## Fit covariance with uncertain fixed parameters: a two-reading interface tester

A thermal model fitted to temperature readings contains parameters of two kinds: those that the fit adjusts, and those that are held fixed at separately measured values. An error in a fixed value moves the fitted values, so the covariance of the fit has a part that does not come from the noise of the readings. We derive this covariance for an unweighted least-squares fit. We then obtain it a second time, without matrices, for an interface tester with two readings, one fitted parameter and one fixed parameter.

### The general statement

Collect $N$ readings in a column

$$
y=f(p,c)+n , \tag{1}
$$

where $f$ is the model, $p$ holds the true values of the $M$ parameters to be fitted, $c$ holds the true values of the fixed parameters, and $n$ is the noise. The fit uses the separately measured value $\hat c=c+\delta c$ and returns $\hat p=p+\delta p$. Angle brackets denote an average over repetitions of the whole experiment, including the measurement of $\hat c$. The premises are the following.

1. The noise has zero mean and covariance $S_n=\langle nn^T\rangle$.
2. The error $\delta c$ has zero mean and covariance $S_c=\langle\delta c\,\delta c^T\rangle$, and it is uncorrelated with the noise: $\langle n\,\delta c^T\rangle=0$.
3. The model is represented by $f(p+\delta p,c+\delta c)=f(p,c)+J\,\delta p+K\,\delta c$, with $J_{ij}=\partial f_i/\partial p_j$ and $K_{il}=\partial f_i/\partial c_l$ taken at the true values. If $f$ is affine in $p$ and $c$ jointly, this is an identity. Otherwise it is a linearisation, and $\delta p$ is obtained to first order in the errors.
4. The Jacobian $J$ has full column rank $M$, so that $J^TJ$ is invertible.
5. The fit minimises $r^Tr$ with equal weights, where $r=y-f(\hat p,\hat c)$ is the residual.

By Eq. (1) and premise 3,

$$
r=n-K\,\delta c-J\,\delta p . \tag{2}
$$

The minimum of $r^Tr$ with respect to $\delta p$ satisfies $J^Tr=0$, and therefore

$$
\delta p=G\,(n-K\,\delta c),\qquad G=(J^TJ)^{-1}J^T . \tag{3}
$$

The error of the fixed parameters thus enters as an additional error $-K\,\delta c$ of the readings. Both terms in Eq. (3) have zero mean, so $\langle\delta p\rangle=0$. The cross terms in the second moment of $n-K\,\delta c$ vanish by premise 2, which leaves

$$
\Sigma=\big\langle (n-K\,\delta c)(n-K\,\delta c)^T\big\rangle=S_n+KS_cK^T . \tag{4}
$$

The covariance of the fitted parameters is $G\Sigma G^T$, or

$$
\boxed{\;\operatorname{Cov}(\hat p)=(J^TJ)^{-1}J^T\left[S_n+KS_cK^T\right]J\,(J^TJ)^{-1}\;} \tag{5}
$$

The derivation used first and second moments and assumed no shape for the error distributions. For uncorrelated readings of equal variance, $S_n=\sigma^2I$ with $I$ the unit matrix, Eq. (5) becomes

$$
\operatorname{Cov}(\hat p)=\sigma^2(J^TJ)^{-1}+(GK)\,S_c\,(GK)^T . \tag{6}
$$

By Eq. (3), the matrix $-GK$ gives the shift of the fitted parameters per unit error of the fixed ones.

Substituting Eq. (3) into Eq. (2) gives the residual at the minimum,

$$
r=(I-JG)(n-K\,\delta c) . \tag{7}
$$

The matrix $JG$ is the orthogonal projector onto the column space of $J$. The part of $K\,\delta c$ inside that space moves the fitted parameters and leaves no residual. The perpendicular part appears in the residual and does not move the parameters.

### The smallest tester

Two identical bars of uniform cross-section press on the two sides of a specimen. We assume steady, one-dimensional conduction, insulated side walls and a bar conductivity $k$ that is independent of temperature. A known heat flux $q$ passes from the hot bar through the specimen into the cold bar. The specimen and its two contacts have a thermal resistance $R$ for unit area, defined so that the temperatures of the two bar faces differ by $qR$.

Let $\rho=1/k$ be the thermal resistivity of the bars. By Fourier's law the temperature in each bar changes by $q\rho x$ over a distance $x$. A differential thermometer reads the temperature at a distance $x_i$ from the face of the hot bar minus the temperature at the same distance from the face of the cold bar. Its reading is

$$
y_i=q\,(R+2\rho x_i)+n_i . \tag{8}
$$

We fit $R$ and hold the resistivity at a separately measured value $\hat\rho=\rho+\delta\rho$. The error $\delta\rho$ has zero mean and standard deviation $\sigma_\rho=u\rho$, so that $u$ is its relative size. The noise terms have zero mean and variance $\sigma^2$, and they are uncorrelated with each other and with $\delta\rho$. The flux and the positions are taken to be free of error. Equation (8) is then affine in $R$ and $\rho$, so premise 3 is an identity and no linearisation is involved.

With one reading, $J$ would be a single number, the fit would pass through the reading, and Eq. (7) would give no residual. Two readings are the fewest for which the fit is overdetermined. We take $0<x_1<x_2$ and write

$$
\bar x=\tfrac12(x_1+x_2),\qquad d=x_2-x_1 .
$$

### Solution in closed form

The sum of squares is

$$
r^Tr=\left[y_1-q(R'+2\hat\rho x_1)\right]^2+\left[y_2-q(R'+2\hat\rho x_2)\right]^2 ,
$$

where $R'$ is the trial value. Its derivative with respect to $R'$ vanishes at

$$
\hat R=\frac{y_1+y_2}{2q}-2\hat\rho\,\bar x . \tag{9}
$$

The estimate is the mean measured resistance minus the resistance attributed to the bar material between the sensors. Inserting Eq. (8) gives its error,

$$
\delta R=\hat R-R=\frac{n_1+n_2}{2q}-2\bar x\,\delta\rho . \tag{10}
$$

A resistivity taken too high, which is a conductivity taken too low, assigns too much of the temperature drop to the bars and lowers $\hat R$. The three errors in Eq. (10) are uncorrelated, so their variances add:

$$
\operatorname{Var}(\hat R)=v_n+v_c,\qquad v_n=\frac{\sigma^2}{2q^2},\qquad v_c=4\bar x^2\sigma_\rho^2 . \tag{11}
$$

We call $v_n$ the noise part and $v_c$ the bar part. No expansion was made between Eqs. (8) and (11), so the result holds for errors of any size with finite variance.

### Comparison with the matrix formula

The Jacobians of Eq. (8) and the two covariances are

$$
J=q\begin{pmatrix}1\\1\end{pmatrix},\qquad K=2q\begin{pmatrix}x_1\\x_2\end{pmatrix},\qquad S_n=\sigma^2I,\qquad S_c=\sigma_\rho^2 .
$$

Hence $J^TJ=2q^2$ and $G=(1,\;1)/(2q)$, while Eq. (4) gives

$$
\Sigma=\begin{pmatrix}\sigma^2+4q^2\sigma_\rho^2x_1^2 & 4q^2\sigma_\rho^2x_1x_2\\ 4q^2\sigma_\rho^2x_1x_2 & \sigma^2+4q^2\sigma_\rho^2x_2^2\end{pmatrix}. \tag{12}
$$

The product $G\Sigma G^T$ is the sum of the four entries of $\Sigma$ divided by $4q^2$:

$$
G\Sigma G^T=\frac{\sigma^2}{2q^2}+\sigma_\rho^2\left(x_1^2+2x_1x_2+x_2^2\right).
$$

Since $(x_1+x_2)^2=4\bar x^2$, this is Eq. (11). The agreement holds term by term in Eq. (6): $\sigma^2(J^TJ)^{-1}=v_n$, and $GK=2\bar x$ is the mean length of bar between paired sensors.

The off-diagonal entries of Eq. (12) arise because one and the same error $\delta\rho$ acts on both readings. Deleting them amounts to treating that error as independent noise on each reading, and gives

$$
V_{\mathrm{diag}}=v_n+(x_1^2+x_2^2)\,\sigma_\rho^2 . \tag{13}
$$

This falls short of the variance in Eq. (11) by $2x_1x_2\sigma_\rho^2$.

### Numbers

The copper bars of the tester are represented by model bars with an assumed conductivity of 400 W/(m K), so that $\rho$ is 2.50 mm K/W. We further assume a relative uncertainty $u$ of 2 %, a noise $\sigma$ of 0.05 K and a specimen resistance $R$ of 10 mm² K/W. All numerical results below belong to this model. The sensors sit at 5 mm and 15 mm from the faces, and the flux is 20 W/cm².

Without noise the two readings are 7 K and 17 K. Equation (11) gives

| Contribution | Standard deviation (mm² K/W) | Relative to $R$ (%) |
|---|---|---|
| Noise, $\sqrt{v_n}$ | 0.177 | 1.77 |
| Bar resistivity, $\sqrt{v_c}$ | 1 | 10 |
| Total, $\sqrt{v_n+v_c}$ | 1.02 | 10.2 |

The bar part is the larger one, and the total standard deviation is 5.74 times that from noise alone. The relative error caused by the bars is

$$
\frac{\sqrt{v_c}}{R}=\frac{2\rho\bar x}{R}\,u . \tag{14}
$$

The factor multiplying $u$ is the ratio of the subtracted bar resistance, here 50 mm² K/W, to the resistance sought. Its value is 5.

The noise part falls as $q^{-2}$, while the bar part does not contain $q$. The two are equal at the flux

$$
q_*=\frac{\sigma}{2\sqrt2\,\bar x\,\sigma_\rho}, \tag{15}
$$

which is 3.54 W/cm² here. Raising the flux beyond $q_*$ can reduce the total standard deviation by at most a further factor $\sqrt2$.

Equation (11) can also be solved for the calibration that a prescribed relative standard deviation $\tau$ of $\hat R$ requires. Provided that $\tau^2R^2>v_n$, the condition is

$$
u\le\frac{\sqrt{\tau^2R^2-v_n}}{2\rho\bar x}. \tag{16}
$$

For a target $\tau$ of 5 %, the bar resistivity must be known to 0.935 %.

### Repeated runs and two specimens

Let the two readings be taken $m$ times with uncorrelated noise, and let all of them be fitted with the same $\hat\rho$. Then $J^TJ=2mq^2$ and $J^TK=4mq^2\bar x$. The factor $m$ cancels in $GK$, which remains $2\bar x$, and Eq. (6) gives

$$
\operatorname{Var}(\hat R)=\frac{v_n}{m}+v_c . \tag{17}
$$

With 10 runs the standard deviation falls from 1.016 to 1.002 mm² K/W. Its limit for $m\to\infty$ is $\sqrt{v_c}$.

Now let two specimens, A and B, be measured once each in the same bars, at the same flux and with the same $\hat\rho$. There are four readings, with uncorrelated noise, and two fitted parameters:

$$
J=q\begin{pmatrix}1&0\\1&0\\0&1\\0&1\end{pmatrix},\qquad K=2q\begin{pmatrix}x_1\\x_2\\x_1\\x_2\end{pmatrix}.
$$

Here $J^TJ=2q^2I$ and $GK=2\bar x\,(1,\;1)^T$, so that

$$
\operatorname{Cov}(\hat R_A,\hat R_B)=\begin{pmatrix}v_n+v_c&v_c\\v_c&v_n+v_c\end{pmatrix}. \tag{18}
$$

The two estimates share no reading, yet they have the correlation coefficient $v_c/(v_n+v_c)$, which is 0.970 in the numerical example. The variance of their difference is the sum of the diagonal entries minus twice the off-diagonal one:

$$
\operatorname{Var}(\hat R_A-\hat R_B)=2v_n . \tag{19}
$$

The bar part cancels because Eq. (10) shifts both estimates by the same amount. The difference has a standard deviation of 0.250 mm² K/W, smaller than that of either resistance. Adding the two variances without their covariance would give 1.44 mm² K/W.

### What the residual measures

Return to one specimen and one run. Inserting Eq. (9) into the two residuals gives

$$
r_2=-r_1=\tfrac12(n_2-n_1)-qd\,\delta\rho ,
$$

and therefore

$$
\langle r^Tr\rangle=\sigma^2+2q^2d^2\sigma_\rho^2 . \tag{20}
$$

This is the projection of Eq. (7) written out. The vector $K$ decomposes as

$$
K=2q\bar x\begin{pmatrix}1\\1\end{pmatrix}+qd\begin{pmatrix}-1\\1\end{pmatrix}.
$$

The first term is parallel to $J$ and shifts $\hat R$. The second is perpendicular to $J$ and produces the residual. The shift is governed by the mean distance $\bar x$ of the sensors and the residual by their spacing $d$.

Define a variance estimate from the scatter about the fit by $V_{\mathrm{res}}=s^2(J^TJ)^{-1}$, with $s^2=r^Tr/(N-M)$. Here $N-M=1$, and Eq. (20) gives

$$
\langle V_{\mathrm{res}}\rangle=v_n+d^2\sigma_\rho^2=\operatorname{Var}(\hat R)-4x_1x_2\,\sigma_\rho^2 . \tag{21}
$$

The estimate is unbiased for $\sigma_\rho=0$ and too small on average for $\sigma_\rho>0$. As $d\to0$ at fixed $\bar x$, the resistivity error disappears from the residual while $v_c$ keeps its value. The scatter about the fit therefore cannot replace the term $KS_cK^T$ in Eq. (5).

### The role of equal weights

Each reading gives its own estimate of the resistance, $z_i=y_i/q-2\hat\rho x_i$, and Eq. (9) is their plain mean. A linear combination of the two is unbiased for every $R$ if its weights add to one, so we write

$$
\hat R_t=\left(\tfrac12+t\right)z_1+\left(\tfrac12-t\right)z_2 .
$$

The steps that led to Eq. (11) now give

$$
\operatorname{Var}(\hat R_t)=\frac{\sigma^2}{q^2}\left(\tfrac12+2t^2\right)+4\sigma_\rho^2\,(\bar x-td)^2 . \tag{22}
$$

This quadratic in $t$ has its minimum at

$$
t_*=\frac{\bar x}{d}\,\frac{\eta}{1+\eta},\qquad \eta=\frac{2q^2d^2\sigma_\rho^2}{\sigma^2},
$$

where $\eta$ is the ratio of the two terms in Eq. (20). The minimum value is

$$
V_{\min}=v_n+\frac{v_c}{1+\eta}. \tag{23}
$$

To express this in matrices, invert Eq. (12):

$$
\Sigma^{-1}=\frac1{\sigma^2}\left[I-\frac{\sigma_\rho^2KK^T}{\sigma^2+\sigma_\rho^2K^TK}\right].
$$

With $J^TK=4q^2\bar x$ and $K^TK=8q^2\bar x^2+2q^2d^2$, this gives

$$
J^T\Sigma^{-1}J=\frac{2q^2(1+\eta)}{\sigma^2(1+\eta)+8q^2\bar x^2\sigma_\rho^2},
$$

whose reciprocal is Eq. (23). Thus $(J^T\Sigma^{-1}J)^{-1}$ is the variance of the best weighted estimate, and Eq. (5) is the variance of the unweighted one. For $\eta>0$ the first is smaller than the second, so it understates the error of an unweighted fit.

In the numerical example $\eta$ is 8, and the best weights of $z_1$ and $z_2$ are 1.39 and −0.389. As $\eta\to\infty$, the factor $\bar x-t_*d$ tends to zero and $\hat\rho$ drops out of the estimate, which becomes the straight-line extrapolation of $y/q$ to $x=0$.

How far can a higher flux reduce the error of $\hat R$? The figure shows the square roots of Eqs. (11), (13), (21) and (23) against $q$, with $u$ held at 2 %, $\sigma$ at 0.05 K and the sensors at 5 mm and 15 mm in the same bars. Well below $q_*$ all four follow the noise alone; well above it the unweighted fit levels off at $\sqrt{v_c}$, Eqs. (13) and (21) level off at values that understate this error, and only the error of the best weighted fit keeps falling, as $1/q$.

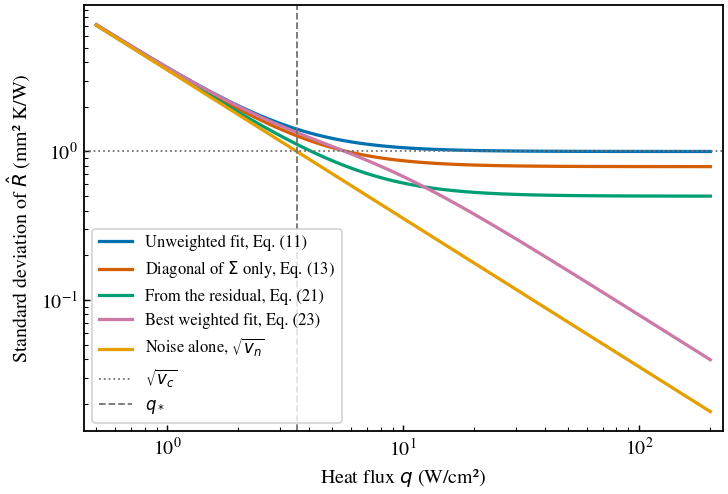

The four expressions compare as follows.

| Expression | Meaning | Square root (mm² K/W) |
|---|---|---|
| Eq. (11), equal to Eq. (5) | Variance of the unweighted fit | 1.02 |
| Eq. (13) | The same with the off-diagonal entries of $\Sigma$ deleted | 0.810 |
| Eq. (21) | Mean of the estimate from the residual | 0.530 |
| Eq. (23) | Variance of the best weighted fit | 0.377 |

### Conductivity as the fixed parameter

Suppose that the separate measurement yields a conductivity $\hat k$ with mean $k$ and standard deviation $uk$, independent of the noise. With $c=k$ the Jacobian is $K=-(2q/k^2)(x_1,\;x_2)^T$ and $S_c=u^2k^2$. Equation (5) returns $v_c=4\bar x^2\rho^2u^2$, as before. The model is not affine in $k$, however, so premise 3 is now a linearisation.

Its error can be calculated, because Eq. (10) still holds with $\delta\rho=1/\hat k-1/k$. Let $\hat k$ be uniformly distributed between $k(1-\epsilon)$ and $k(1+\epsilon)$, with $\epsilon=\sqrt3\,u<1$. Integration over this interval gives

$$
\left\langle\frac1{\hat k}\right\rangle=\rho\,\frac{\operatorname{artanh}\epsilon}{\epsilon},\qquad \left\langle\frac1{\hat k^2}\right\rangle=\frac{\rho^2}{1-\epsilon^2}.
$$

The estimate acquires the bias

$$
\langle\delta R\rangle=-2\bar x\rho\left(\frac{\operatorname{artanh}\epsilon}{\epsilon}-1\right)=-2\bar x\rho\left[u^2+O(u^4)\right], \tag{24}
$$

and the bar part of its variance becomes

$$
4\bar x^2\rho^2\left[\frac1{1-\epsilon^2}-\left(\frac{\operatorname{artanh}\epsilon}{\epsilon}\right)^2\right]=v_c\left[1+\tfrac{22}{5}u^2+O(u^4)\right]. \tag{25}
$$

For the assumed $u$, the bias is −0.0200 mm² K/W, and the bar part exceeds its linearised value by 0.176 %.

### Fitting the flux as well

Finally, let the flux be unknown, so that $p=(R,\;q)^T$, with $\rho$ again the fixed parameter. The two readings determine both unknowns:

$$
\hat R=2\hat\rho\,\frac{x_2y_1-x_1y_2}{y_2-y_1},\qquad \hat q=\frac{y_2-y_1}{2\hat\rho\,d}. \tag{26}
$$

Equation (8) contains the products $qR$ and $q\rho$, so Eq. (5) applies in its linearised sense. With $a_i=R+2\rho x_i$,

$$
J=\begin{pmatrix}q&a_1\\q&a_2\end{pmatrix},\qquad G=J^{-1}=\frac1{2q\rho d}\begin{pmatrix}a_2&-a_1\\-q&q\end{pmatrix},\qquad GK=\frac1\rho\begin{pmatrix}-R\\q\end{pmatrix}.
$$

The determinant $2q\rho d$ is nonzero, as premise 4 requires. The shifts $-GK\,\delta\rho$ are $\delta R/R=\delta\rho/\rho$ and $\delta q/q=-\delta\rho/\rho$, in agreement with the proportionalities $\hat R\propto\hat\rho$ and $\hat q\propto1/\hat\rho$ of Eq. (26). Equation (6) gives

$$
\operatorname{Cov}(\hat R,\hat q)=\frac{\sigma^2}{(2q\rho d)^2}\begin{pmatrix}a_1^2+a_2^2&-q(a_1+a_2)\\-q(a_1+a_2)&2q^2\end{pmatrix}+u^2\begin{pmatrix}R^2&-qR\\-qR&q^2\end{pmatrix}. \tag{27}
$$

The bars now contribute the relative error $u$ to $\hat R$, without the factor $2\rho\bar x/R$ of Eq. (14), and the shift has the sign opposite to that in Eq. (10). In the numerical example the noise contributes 0.460 mm² K/W and the bars 0.200 mm² K/W, for a total standard deviation of 0.501 mm² K/W. The noise part is larger than in the unweighted fit at known flux, and the bar part is smaller.

The noise-free readings of Eq. (8) are unchanged by the substitution $(R,q,\rho)\to(\lambda R,\;q/\lambda,\;\lambda\rho)$ for any $\lambda>0$ and any sensor position. Consequently $K$ lies in the column space of $J$ however many sensors are added, and by Eq. (7) the resistivity error leaves no residual. With the flux fitted, the contribution $u^2R^2$ to the variance of $\hat R$ is therefore set by the separate measurement of the bars and is not reduced by further readings of this kind.